# Reading a miniband from its Bloch gain

A GaN/AlGaN superlattice has period $d=$ 4.0 nm and temperature $T=$ 300 K, both taken as error-free. The following readings at one bias were made for this exercise and rounded like data; their standard errors are independent.

| Reading | Value | Standard error |
|---|---:|---:|
| Mean field $E$ | 3.30 × 10⁴ V/cm | 1.0 % |
| Drift velocity $v$ | 3.64 × 10⁶ cm/s | 2.0 % |
| Frequency $f_c$ where gain turns to loss | 2.77 × 10¹² Hz | 1.0 % |

**Find** the relaxation time $\tau$ and miniband width $\Delta$.

## 1. Build the model

Assume a uniform, nondegenerate electron gas in one miniband, with separable transverse motion and growth-axis energy $\varepsilon=(\Delta/2)(1-\cos kd)$. Measure $k$ and $v$ along the electric force, of magnitude $eE$ with $e>0$, and current density $j=nev$ along the field, where $n$ is the electron density. Collisions restore equilibrium at $T$ with one time $\tau$.

Let $C=\langle\cos kd\rangle$, $S=\langle\sin kd\rangle$ and $\omega_B=eEd/\hbar$. Moments of the Boltzmann equation give

$$\dot C=-\omega_BS-\frac{C-r}{\tau},\qquad \dot S=\omega_BC-\frac{S}{\tau}.$$

The equilibrium weight $e^{x\cos kd}$, with $x=\Delta/(2k_BT)$, gives $r=I_1(x)/I_0(x)$, where $I_0$ and $I_1$ are modified Bessel functions.

**Predict:** at which $b=\omega_B\tau$ does the steady velocity peak?

Since $v=(\Delta d/2\hbar)S$,

$$v=v_0\frac{b}{1+b^2},\qquad v_0=\frac{\Delta d}{2\hbar}r.$$

The peak is at $b=1$; beyond it, the static differential conductivity is negative.

## 2. Add a small signal

Add a field $\propto e^{-i\omega t}$ along the growth axis and linearise both moment equations. With $\sigma_0=ne^2d\tau v_0/\hbar$,

$$\sigma(\omega)=\sigma_0\frac{1-b^2-i\omega\tau}{(1+b^2)[(1-i\omega\tau)^2+b^2]}.$$

**Predict:** does gain end below, at or above $\omega_B$?

Taking the real part,

$$\mathrm{Re}\,\sigma=\sigma_0\frac{1-b^2+\omega^2\tau^2}{(1+b^2-\omega^2\tau^2)^2+4\omega^2\tau^2}.$$

Negative $\mathrm{Re}\,\sigma$ means gain. For $b>1$ it ends at $\omega_c=\sqrt{\omega_B^2-\tau^{-2}}$, below $\omega_B$.

The change from gain to loss at $\omega_c$ appears as a zero crossing when $\mathrm{Re}\,\sigma/\sigma_0$ is plotted against $\omega/\omega_B$, with $b$ fixed at 1, 2 or 4 on each curve. For $b=2$ and $b=4$ the crossing lies below $\omega_B$, and it is closer to $\omega_B$ for the larger $b$. At $b=1$ the curve starts from zero and shows no gain.

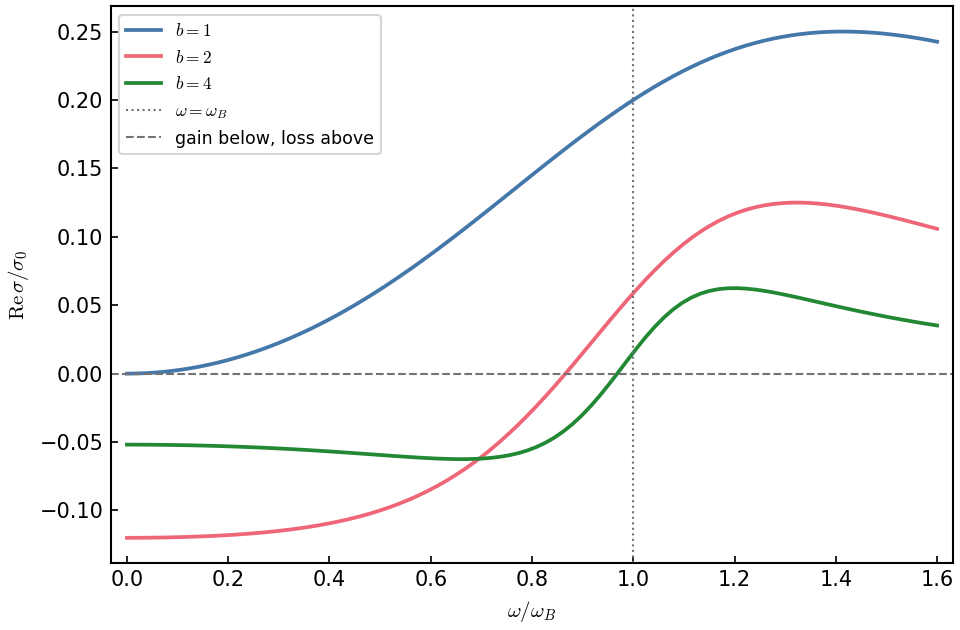

## 3. Invert the readings

With $\omega_c=2\pi f_c$,

$$\tau=\frac{1}{\sqrt{\omega_B^2-\omega_c^2}},\qquad v_0=v\frac{1+b^2}{b},\qquad x\,r(x)=\frac{\hbar v_0}{k_BTd}.$$

The readings give $\tau=$ 1.00 × 10⁻¹³ s, $b=$ 2.01 and $v_0=$ 9.14 × 10⁶ cm/s. Solving the last equation gives $x=$ 1.16, hence $\Delta=2k_BTx=$ 60.0 meV.

The root is unique: differentiation gives

$$g=\frac{d\ln v_0}{d\ln\Delta}=x\left(\frac1r-r\right),$$

which is positive because $0<r<1$ for $x>0$.

## 4. Carry the errors through

**Predict:** will $\tau$ be known better or worse than $E$ and $f_c$?

Write $\eta_q=\delta q/q$. Differentiating the inversion to first order gives

$$\eta_\tau=-b^2\eta_E+(b^2-1)\eta_f,$$

$$\eta_\Delta=\frac{1}{g}\left[\eta_v+a(\eta_f-\eta_E)\right],\qquad a=\frac{(b^2-1)^2}{b^2+1}.$$

For independent standard errors $u_q$ of $\ln q$,

$$u_\tau=\sqrt{b^4u_E^2+(b^2-1)^2u_f^2},\qquad u_\Delta=\frac{1}{g}\sqrt{u_v^2+a^2(u_f^2+u_E^2)}.$$

Thus $u_\tau=$ 5.1 % and $u_\Delta=$ 1.9 %. The relaxation time is known worse than either reading that determines it: $\tau^{-2}$ is a difference of two squared frequencies.

**Result:** $\tau=$ 1.00 × 10⁻¹³ ± 5.1 × 10⁻¹⁵ s and $\Delta=$ 60.0 ± 1.1 meV.